\section{The Martin--Schwinger hierarchy and Wick's theorem}

The $n$-particle Green's function $G_n$ of interacting fermions obeys a first-order equation that links it to $G_{n-1}$ and $G_{n+1}$. We derive this hierarchy and its boundary conditions, prove that without interaction its unique solution is a determinant of one-particle functions, and evaluate the determinant for the H\"uckel model of benzene.

\subsection{Premises and definitions}

We consider fermions in a finite set of orthonormal spin-orbitals labelled by $x$, so that Fock space has finite dimension and all traces are finite sums. The field operators obey
\begin{equation}
\{\hat\psi_x,\hat\psi^\dagger_y\}=\delta_{xy},\qquad
\{\hat\psi_x,\hat\psi_y\}=\{\hat\psi^\dagger_x,\hat\psi^\dagger_y\}=0,
\label{eq:car}
\end{equation}
and $\hat n_x=\hat\psi^\dagger_x\hat\psi_x$. We set $\hbar=1$ until the numerical illustration. The Hamiltonian is
\begin{equation}
\hat H(t)=\sum_{xy}h_{xy}(t)\,\hat\psi^\dagger_x\hat\psi_y
+\frac12\sum_{xy}v_{xy}\,\hat\psi^\dagger_x\hat\psi^\dagger_y\hat\psi_y\hat\psi_x ,
\label{eq:ham}
\end{equation}
where the matrix $h(t)$ is Hermitian and piecewise continuous in time, and $v$ is real and symmetric. At $t=0$ the system is in the grand-canonical state of finite inverse temperature $\beta$ and chemical potential $\mu$,
\begin{equation}
\hat\rho=\frac{e^{-\beta\hat H_{\rm M}}}{Z},\qquad
Z={\rm Tr}\,e^{-\beta\hat H_{\rm M}},\qquad
\langle\hat A\rangle={\rm Tr}\,[\hat\rho\hat A].
\end{equation}
Here $\hat H_{\rm M}$ is Eq.~(\ref{eq:ham}) with $h(t)$ replaced by $h_0-\mu$, and $h_0$ is the Hermitian one-particle matrix of the initial equilibrium.

Time arguments $z$ lie on a contour $\mathcal C$ that starts at $z_{\rm a}=0$, runs along the real axis to a time $t_{\max}$, returns to $0$, and descends to $z_{\rm b}=-i\beta$. On both real branches $h(z)=h(t)$; on the vertical branch $h(z)=h_0-\mu$. This defines $\hat H(z)$. The words ``earlier'' and ``later'' refer to the order along $\mathcal C$. The step function $\theta(z,z')$ is $1$ if $z$ is later than $z'$ and $0$ if it is earlier, and $\delta(z,z')=d\theta(z,z')/dz$.

The evolution operator is the invertible solution of
\begin{equation}
i\frac{d\hat U(z)}{dz}=\hat H(z)\hat U(z),\qquad \hat U(z_{\rm a})=1 .
\label{eq:U}
\end{equation}
The backward branch undoes the evolution along the forward branch, and the Hamiltonian is constant on the vertical branch. Hence
\begin{equation}
\hat U(z_{\rm b})=e^{-\beta\hat H_{\rm M}}=Z\hat\rho .
\label{eq:Ub}
\end{equation}
With the abbreviations $k=(x_k,z_k)$ and $k'=(x'_k,z'_k)$, the Heisenberg operators are
\begin{equation}
\hat\psi(k)=\hat U(z_k)^{-1}\hat\psi_{x_k}\hat U(z_k),\qquad
\hat\psi^\dagger(k')=\hat U(z'_k)^{-1}\hat\psi^\dagger_{x'_k}\hat U(z'_k).
\label{eq:heis}
\end{equation}
Both are obtained by the same similarity transformation, so Eq.~(\ref{eq:car}) holds at equal contour times.

The ordering symbol $\mathcal T$ places later operators to the left and multiplies by the sign of the permutation. Field operators therefore anticommute under $\mathcal T$. The Green's functions are $G_0=1$ and
\begin{equation}
\begin{aligned}
G_n(1,\dots,n;1',\dots,n')&=(-i)^n\langle\mathcal T\hat S\rangle,\\
\hat S&=\hat\psi(1)\cdots\hat\psi(n)\,\hat\psi^\dagger(n')\cdots\hat\psi^\dagger(1').
\end{aligned}
\label{eq:Gn}
\end{equation}
They are defined at distinct contour times; values at coinciding times are limits taken in a prescribed order. A superscript $+$ or $-$ on an argument shifts its time slightly later or earlier, the shift being removed after any integration. Finally,
\begin{equation}
\delta(1,2)=\delta_{x_1x_2}\delta(z_1,z_2),\quad
v(1,2)=v_{x_1x_2}\delta(z_1,z_2),\quad
\int d1=\sum_{x_1}\int_{\mathcal C}dz_1 .
\end{equation}

\subsection{Equations of motion of the field operators}

Equation~(\ref{eq:car}) gives the commutators
\begin{equation}
\begin{aligned}
{}[\hat\psi_x,\hat\psi^\dagger_a\hat\psi_b]&=\delta_{xa}\hat\psi_b,\\
[\hat\psi_x,\hat\psi^\dagger_a\hat\psi^\dagger_b\hat\psi_b\hat\psi_a]
&=(\delta_{xa}\hat\psi^\dagger_b-\delta_{xb}\hat\psi^\dagger_a)\hat\psi_b\hat\psi_a
=\delta_{xa}\hat n_b\hat\psi_x+\delta_{xb}\hat n_a\hat\psi_x .
\end{aligned}
\end{equation}
Because $v$ is symmetric, the last two terms contribute equally to $[\hat\psi_x,\hat H]$ and cancel the factor $1/2$ in Eq.~(\ref{eq:ham}). Differentiating Eq.~(\ref{eq:heis}) with Eq.~(\ref{eq:U}) gives $i\,d\hat\psi(x,z)/dz=\hat U^{-1}[\hat\psi_x,\hat H]\hat U$, that is,
\begin{equation}
i\frac{d}{dz}\hat\psi(x,z)=\sum_y h_{xy}(z)\hat\psi(y,z)
+\sum_y v_{xy}\,\hat n(y,z)\hat\psi(x,z).
\label{eq:eom}
\end{equation}
Since $\hat H(z)$ is Hermitian, $[\hat\psi^\dagger_x,\hat H]=-[\hat\psi_x,\hat H]^\dagger$, and therefore
\begin{equation}
-i\frac{d}{dz}\hat\psi^\dagger(x,z)=\sum_y\hat\psi^\dagger(y,z)h_{yx}(z)
+\sum_y v_{xy}\,\hat\psi^\dagger(x,z)\hat n(y,z).
\label{eq:eomd}
\end{equation}

\subsection{The hierarchy}

Let $z_k$ run along $\mathcal C$ while the other $2n-1$ times are held at distinct interior points. Between these points the operator order is fixed, and the derivative acts on $\hat\psi(k)$ through Eq.~(\ref{eq:eom}). At each point the order changes, and a jump $J$ at $z'$ adds $J\delta(z_k,z')$ to the derivative. We treat the jumps first.

\paragraph{Jumps.} Consider the passage of $z_k$ through $z'_j$. Bringing $\hat\psi(k)$ to the centre of $\hat S$ takes $n-k$ transpositions, and bringing $\hat\psi^\dagger(j')$ there takes $n-j$. The resulting pair can be moved as a whole without a sign. Since $(-1)^{2n-k-j}=(-1)^{k+j}$,
\begin{equation}
\mathcal T\hat S=(-1)^{k+j}\,\mathcal T\{\hat\psi(k)\hat\psi^\dagger(j')\hat S^{[k,j]}\},
\end{equation}
where $\hat S^{[k,j]}$ is $\hat S$ with these two operators deleted and the order of the rest kept. When no other time lies between $z_k$ and $z'_j$, the pair remains adjacent after ordering. It appears as $\hat\psi(k)\hat\psi^\dagger(j')$ just after the passage and as $-\hat\psi^\dagger(j')\hat\psi(k)$ just before it. The difference is the equal-time anticommutator, a number, so the jump is
\begin{equation}
\mathcal T\hat S\Big|_{z_k=z_j'^{+}}-\mathcal T\hat S\Big|_{z_k=z_j'^{-}}
=(-1)^{k+j}\delta_{x_kx'_j}\,\mathcal T\hat S^{[k,j]} .
\label{eq:jump}
\end{equation}
At the passage through an unprimed time the same argument yields $\{\hat\psi,\hat\psi\}=0$, and there is no jump. With $i(-i)^n=(-i)^{n-1}$, the jumps contribute
\begin{equation}
\sum_{j=1}^n(-1)^{k+j}\delta(k,j')\,G_{n-1}^{[k,j]}
\end{equation}
to $i\,dG_n/dz_k$, where $G_{n-1}^{[k,j]}$ has the arguments of $G_n$ with $k$ and $j'$ deleted.

\paragraph{One-particle term.} The first term of Eq.~(\ref{eq:eom}) replaces the label $x_k$ by $y$ and sums over it. Its contribution is
\begin{equation}
h(k)G_n\equiv\sum_y h_{x_ky}(z_k)\,G_n\big|_{x_k\to y}.
\end{equation}

\paragraph{Interaction term.} The second term of Eq.~(\ref{eq:eom}) replaces $\hat\psi(k)$ by $\hat\psi^\dagger(\bar1)\hat\psi(\bar1)\hat\psi(k)$, with $\bar1=(y,z_k)$. The symbol $\mathcal T$ reproduces this order if the creation operator is given the argument $\bar1^+$. The relative time order of the two annihilation operators is immaterial, because they anticommute at equal times. Under $\mathcal T$ we move the pair $\hat\psi^\dagger(\bar1^+)\hat\psi(\bar1)$ to the centre of the string, which costs no sign, and reverse it, which costs one. The string is then the one that defines $G_{n+1}$:
\begin{equation}
\begin{aligned}
&-(-i)^n\langle\mathcal T\,\hat\psi(1)\cdots\hat\psi(n)\hat\psi(\bar1)\,
\hat\psi^\dagger(\bar1^+)\hat\psi^\dagger(n')\cdots\hat\psi^\dagger(1')\rangle\\
&\qquad=-i\,G_{n+1}(1,\dots,n,\bar1;1',\dots,n',\bar1^+),
\end{aligned}
\end{equation}
where we used $-(-i)^n=-i\,(-i)^{n+1}$. This expression is multiplied by $v_{x_ky}$ and summed over $y$.

Adding the three contributions gives the Martin--Schwinger hierarchy, for $n\ge1$ and $k=1,\dots,n$:
\begin{equation}
\begin{aligned}
\Big[i\frac{d}{dz_k}-h(k)\Big]G_n
&=\sum_{j=1}^n(-1)^{k+j}\delta(k,j')\,G_{n-1}^{[k,j]}\\
&\quad-i\int d\bar1\,v(k,\bar1)\,G_{n+1}(1,\dots,n,\bar1;1',\dots,n',\bar1^+).
\end{aligned}
\label{eq:ms}
\end{equation}

The equation in a primed time follows from Eq.~(\ref{eq:eomd}). When $z'_k$ passes through $z_j$, the two orders of the pair occur in the reverse sequence. The jump changes sign, and the factor $-i$ in front of the derivative compensates this change. The order $\hat\psi^\dagger(k')\hat\psi^\dagger(\bar1)\hat\psi(\bar1)$ in the interaction term is reproduced by shifting the annihilation operator to an earlier time. Thus
\begin{equation}
\begin{aligned}
-i\frac{dG_n}{dz'_k}-G_nh(k')
&=\sum_{j=1}^n(-1)^{k+j}\delta(j,k')\,G_{n-1}^{[j,k]}\\
&\quad-i\int d\bar1\,v(k',\bar1)\,G_{n+1}(1,\dots,n,\bar1^-;1',\dots,n',\bar1),
\end{aligned}
\label{eq:msd}
\end{equation}
with $G_nh(k')\equiv\sum_yG_n|_{x'_k\to y}\,h_{yx'_k}(z'_k)$.

\subsection{Boundary conditions}

Let $\hat A$ be the ordered product of the $2n-1$ operators of $\hat S$ other than $\hat\psi(k)$. At $z_k=z_{\rm b}$ the operator $\hat\psi(k)$ is the latest and moves to the left past $k-1$ operators. At $z_k=z_{\rm a}$ it is the earliest and moves to the right past $2n-k$ operators. Therefore
\begin{equation}
\begin{aligned}
\langle\mathcal T\hat S\rangle\big|_{z_k=z_{\rm b}}
&=(-1)^{k-1}\,{\rm Tr}\,[\hat\rho\,\hat\psi(x_k,z_{\rm b})\hat A],\\
\langle\mathcal T\hat S\rangle\big|_{z_k=z_{\rm a}}
&=(-1)^{k}\,{\rm Tr}\,[\hat\rho\,\hat A\,\hat\psi_{x_k}].
\end{aligned}
\end{equation}
Equations~(\ref{eq:Ub}) and (\ref{eq:heis}) give $\hat\rho\,\hat\psi(x_k,z_{\rm b})=\hat\psi_{x_k}\hat\rho$. By cyclic invariance the two traces are equal, while their prefactors are opposite. The same reasoning applies to a creation operator. We obtain the Kubo--Martin--Schwinger (KMS) conditions
\begin{equation}
G_n\big|_{z_k=z_{\rm b}}=-G_n\big|_{z_k=z_{\rm a}},\qquad
G_n\big|_{z'_k=z_{\rm b}}=-G_n\big|_{z'_k=z_{\rm a}},
\label{eq:kms}
\end{equation}
which hold for every $n$, $k$ and $v$.

\subsection{The free solution}

Now set $v=0$ on the whole contour, including the branch that defines $\hat\rho$. The function $G_{n+1}$ drops out of Eq.~(\ref{eq:ms}), leaving the recursion
\begin{equation}
\Big[i\frac{d}{dz_k}-h(k)\Big]G_n=\sum_{j=1}^n(-1)^{k+j}\delta(k,j')\,G_{n-1}^{[k,j]} .
\label{eq:free}
\end{equation}
Solutions are sought among functions that are continuous and piecewise differentiable in each time, apart from finite jumps where two times cross.

\paragraph{A lemma.} Define the one-particle evolution matrix by $i\,du/dz=h(z)u$ and $u(z_{\rm a})=1$. As in Eq.~(\ref{eq:Ub}), the real branches cancel, and
\begin{equation}
u(z_{\rm b})=e^{-\beta(h_0-\mu)} .
\end{equation}
Suppose that a vector $\phi(z)$ satisfies $[i\,d/dz-h(z)]\phi=0$ and $\phi(z_{\rm b})=-\phi(z_{\rm a})$. The equation contains no delta function, so $\phi$ has no jump and equals $u(z)\phi(z_{\rm a})$. The boundary condition becomes
\begin{equation}
\big[1+e^{-\beta(h_0-\mu)}\big]\phi(z_{\rm a})=0 .
\label{eq:lemma}
\end{equation}
Since $h_0$ is Hermitian, all eigenvalues of the matrix in brackets exceed $1$. Hence an antiperiodic solution of the homogeneous equation vanishes identically.

\paragraph{One particle.} Write $g(z,z')$ for the free $G_1$, regarded as a matrix in the orbital labels. For $n=1$, Eq.~(\ref{eq:free}) reads
\begin{equation}
\Big[i\frac{d}{dz}-h(z)\Big]g(z,z')=\delta(z,z').
\label{eq:geom}
\end{equation}
On either side of $z'$ the equation is homogeneous, so $g=u(z)X_>$ for $z$ later than $z'$ and $g=u(z)X_<$ for $z$ earlier, with matrices $X_>$ and $X_<$ independent of $z$. The jump and the KMS condition require
\begin{equation}
i\,u(z')(X_>-X_<)=1,\qquad u(z_{\rm b})X_>=-X_< .
\end{equation}
Eliminating $X_<$ gives $X_>=-i[1+u(z_{\rm b})]^{-1}u(z')^{-1}$. In terms of the Fermi matrix $f$ we have $[1+u(z_{\rm b})]^{-1}=1-f$ and $u(z_{\rm b})(1-f)=f$, so that
\begin{equation}
\begin{aligned}
g(z,z')&=-i\,u(z)\big[\theta(z,z')(1-f)-\theta(z',z)f\big]u(z')^{-1},\\
f&=\big[e^{\beta(h_0-\mu)}+1\big]^{-1}.
\end{aligned}
\label{eq:g}
\end{equation}

\paragraph{The determinant is a solution.} Let $D_0=1$, and let $D_n$ be the determinant of the $n\times n$ matrix whose entry in row $k$ and column $j$ is $g(k,j')$. The Laplace expansion along row $k$ is
\begin{equation}
D_n=\sum_{j=1}^n(-1)^{k+j}g(k,j')\,D_{n-1}^{[k,j]} .
\label{eq:laplace}
\end{equation}
The minors $D_{n-1}^{[k,j]}$ do not contain the argument $k$. The operator $i\,d/dz_k-h(k)$ therefore acts on the factor $g(k,j')$, and Eq.~(\ref{eq:geom}) gives
\begin{equation}
\Big[i\frac{d}{dz_k}-h(k)\Big]D_n=\sum_{j=1}^n(-1)^{k+j}\delta(k,j')\,D_{n-1}^{[k,j]} .
\end{equation}
This is Eq.~(\ref{eq:free}): the cofactor signs coincide with the signs produced by contour ordering. Each $g(k,j')$ in Eq.~(\ref{eq:laplace}) changes sign between $z_k=z_{\rm a}$ and $z_k=z_{\rm b}$, so $D_n$ also obeys the KMS condition in $z_k$.

\paragraph{The solution is unique.} Let $F_n$, with $F_0=1$, be any family that satisfies Eq.~(\ref{eq:free}) and the KMS conditions. Then $F_0=D_0$. Assume that $F_{n-1}=D_{n-1}$. The equations for $F_n$ and $D_n$ have the same right-hand side, and subtraction gives
\begin{equation}
\Big[i\frac{d}{dz_1}-h(1)\Big](F_n-D_n)=0 .
\end{equation}
With all other arguments fixed, $F_n-D_n$ is a vector in the label $x_1$ that is antiperiodic in $z_1$. By the lemma it vanishes, and by induction $F_n=D_n$ for every $n$.

The free Green's functions form such a family, by Eqs.~(\ref{eq:kms}) and (\ref{eq:free}). This proves Wick's theorem,
\begin{equation}
G_n(1,\dots,n;1',\dots,n')=
\begin{vmatrix}
g(1,1')&\cdots&g(1,n')\\
\vdots&&\vdots\\
g(n,1')&\cdots&g(n,n')
\end{vmatrix}
\qquad(v=0).
\label{eq:wick}
\end{equation}
Being equal to $G_n$, the determinant also satisfies the primed equations~(\ref{eq:msd}) with $v=0$ and the primed KMS conditions. The premises used are a finite orbital basis, a number-conserving quadratic Hamiltonian with arbitrary piecewise continuous time dependence, and a grand-canonical initial state of a quadratic Hamiltonian.

The boundary conditions are needed for uniqueness. Adding $u(z)Xu(z')^{-1}$ to $g$, with any constant matrix $X$, preserves Eq.~(\ref{eq:geom}), and the determinants of the modified function still solve Eq.~(\ref{eq:free}). The KMS condition forces $X=0$ through Eq.~(\ref{eq:lemma}).

\paragraph{Ground states.} Suppose that $\mu$ is not an eigenvalue of $h_0$. Then $\hat H_{\rm M}$ has a nondegenerate lowest state, in which the levels below $\mu$ are filled and the others empty. As $\beta\to\infty$, $\hat\rho$ tends to the projector onto this state, and $f$ tends to the projector onto the filled levels. For times on the real branches, the Heisenberg operators and $u(z)$ do not depend on $\beta$. Both sides of Eq.~(\ref{eq:wick}) then converge, and the theorem holds for this ground state.

\subsection{Illustration: the H\"uckel ground state of benzene}

The model is a ring of six sites $r=0,\dots,5$, counted modulo $6$, with one orbital per site and spin, $x=(r,\sigma)$, and $v=0$. The matrix $h=h_0$ is constant and diagonal in spin. Its on-site elements are zero and its nearest-neighbour elements are $-\gamma$. We assume $\gamma=2.5$~eV; all numbers below are those of this model. The orbitals and levels are
\begin{equation}
\varphi_m(r)=\frac{e^{i\pi mr/3}}{\sqrt6},\qquad
\varepsilon_m=-2\gamma\cos\frac{\pi m}{3},\qquad m=0,\pm1,\pm2,3 .
\end{equation}
The levels are $-2\gamma$, $-\gamma$ (twice), $\gamma$ (twice) and $2\gamma$. With $\mu=0$ the ground-state limit applies, and the orbitals $m=0,\pm1$ hold three electrons of each spin.

Restore $\hbar$ and put $\tau=\gamma t/\hbar$, $d=r-s$ and $c_d=\cos(\pi d/3)$. For $t>0$ on the forward branch, Eq.~(\ref{eq:g}) gives $g_{sr}(0,t)$ as a sum over filled orbitals and $g_{rs}(t,0)$ as a sum over empty ones. Using $\cos(2\pi d/3)=(-1)^dc_d$, we find for each spin
\begin{equation}
\begin{aligned}
g_{sr}(0,t)&=iB_d(t),\qquad g_{rs}(t,0)=-i(-1)^dB_d(t),\\
B_d(t)&=\tfrac16\big(e^{-2i\tau}+2c_d\,e^{-i\tau}\big).
\end{aligned}
\end{equation}
In particular $f_{rs}=B_d(0)=(1+2c_d)/6$, which equals $1/2$, $1/3$, $0$ and $-1/6$ for $d=0,1,2,3$.

\paragraph{Two particles.} Equations~(\ref{eq:Gn}) and (\ref{eq:wick}) give
\begin{equation}
\begin{aligned}
\langle\mathcal T\hat n(1)\hat n(2)\rangle&=-G_2(1,2;1^+,2^+)\\
&=-g(1,1^+)g(2,2^+)+g(1,2)g(2,1).
\end{aligned}
\end{equation}
Since $g(1,1^+)=i\langle\hat n(1)\rangle$, the first term is the product of the mean occupations. The second vanishes for opposite spins. For the site occupation $\hat N_r=\hat n_{r\uparrow}+\hat n_{r\downarrow}$, whose mean is $1$, the two equal-spin terms yield
\begin{equation}
\begin{aligned}
C_d(t)&\equiv\langle\hat N_r(t)\hat N_s(0)\rangle-1=2(-1)^dB_d(t)^2\\
&=\frac{(-1)^d}{18}\big(4c_d^2\,e^{-2i\tau}+4c_d\,e^{-3i\tau}+e^{-4i\tau}\big).
\end{aligned}
\label{eq:C}
\end{equation}
The three frequencies correspond to the differences between empty and filled levels, $2\gamma=5$~eV, $3\gamma=7.50$~eV and $4\gamma=10$~eV. At $t=0.2$~fs, where $\tau=0.760$, the values are as follows.
\begin{center}
\begin{tabular}{crrr}
\hline
$d$ & $C_d(0)$ & ${\rm Re}\,C_d(t)$ & ${\rm Im}\,C_d(t)$\\
\hline
0 & 0.5000 & -0.1883 & -0.3964\\
1 & -0.2222 & 0.1247 & 0.1456\\
2 & 0 & 0.0199 & 0.0232\\
3 & -0.0556 & -0.1007 & 0.0588\\
\hline
\end{tabular}
\end{center}
Each coefficient in Eq.~(\ref{eq:C}) sums to zero around the ring. Hence $C_0+2C_1+2C_2+C_3=0$ at every time, as required for a state of definite particle number.

The plot below shows the modulus $|C_d(t)|=(1+4c_d^2+4c_d\cos\tau)/18$ for $\gamma=2.5$ eV over half a period, up to $\tau=\pi$ or $t=0.83$ fs. The correlation starts out strongest on the same site and moves across the ring: $|C_0|$ falls from $1/2$ to $1/18$, while $|C_3|$ on the opposite site rises from $1/18$ to $1/2$. Over the same interval $|C_1|$ and $|C_2|$ exchange their values $2/9$ and $0$.

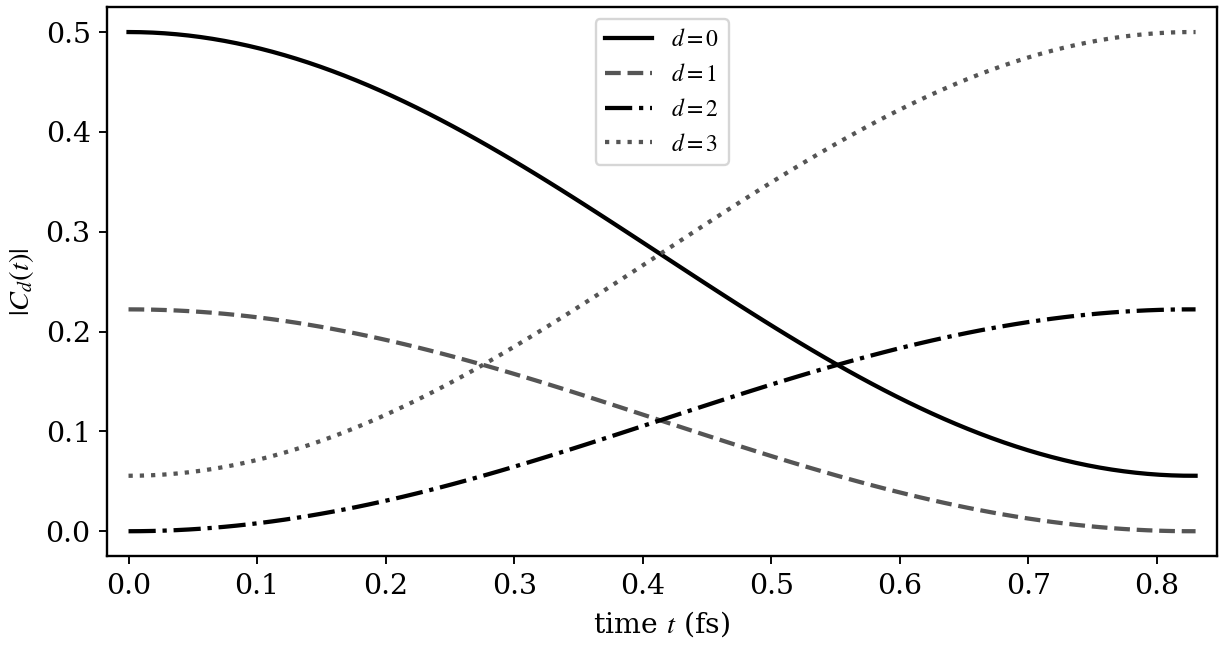

\paragraph{Three particles.} Take $n$ distinct labels with $x'_k=x_k$, and let all times tend to $0$ with the creation operators later than the annihilation operators. Ordering then gives the sign $(-1)^{n^2}=(-1)^n$, so $G_n=i^n\langle\hat n_{x_1}\cdots\hat n_{x_n}\rangle$, while $g(k,j')=if_{x_kx_j}$. Wick's theorem becomes
\begin{equation}
\langle\hat n_{x_1}\cdots\hat n_{x_n}\rangle=\det\big[f_{x_kx_j}\big]_{k,j=1}^n .
\end{equation}
For three sites $a,b,c$ and spin up, this is the probability that the three spin-up electrons occupy those sites:
\begin{equation}
p_{abc}=\tfrac18-\tfrac12\big(f_{ab}^2+f_{bc}^2+f_{ac}^2\big)+2f_{ab}f_{bc}f_{ac}.
\label{eq:p}
\end{equation}
Under rotations and reflections of the ring, the $20$ configurations fall into three classes. The table compares Eq.~(\ref{eq:p}) with the expectation value of $\hat n_{a\uparrow}\hat n_{b\uparrow}\hat n_{c\uparrow}$ obtained without Wick's theorem, by diagonalising the spin-up Hamiltonian in its Fock space of dimension $2^6$.
\begin{center}
\begin{tabular}{cccc}
\hline
Sites & Configurations & Determinant & Diagonalisation\\
\hline
$0,1,2$ & 6 & 0.01389 & 0.01389\\
$0,1,3$ & 12 & 0.05556 & 0.05556\\
$0,2,4$ & 2 & 0.12500 & 0.12500\\
\hline
\end{tabular}
\end{center}
The two evaluations agree, and the probabilities satisfy $6p_{012}+12p_{013}+2p_{024}=1$. Although $v=0$, the exchange terms of the determinant make a given alternating configuration nine times as probable as a given configuration of three adjacent sites.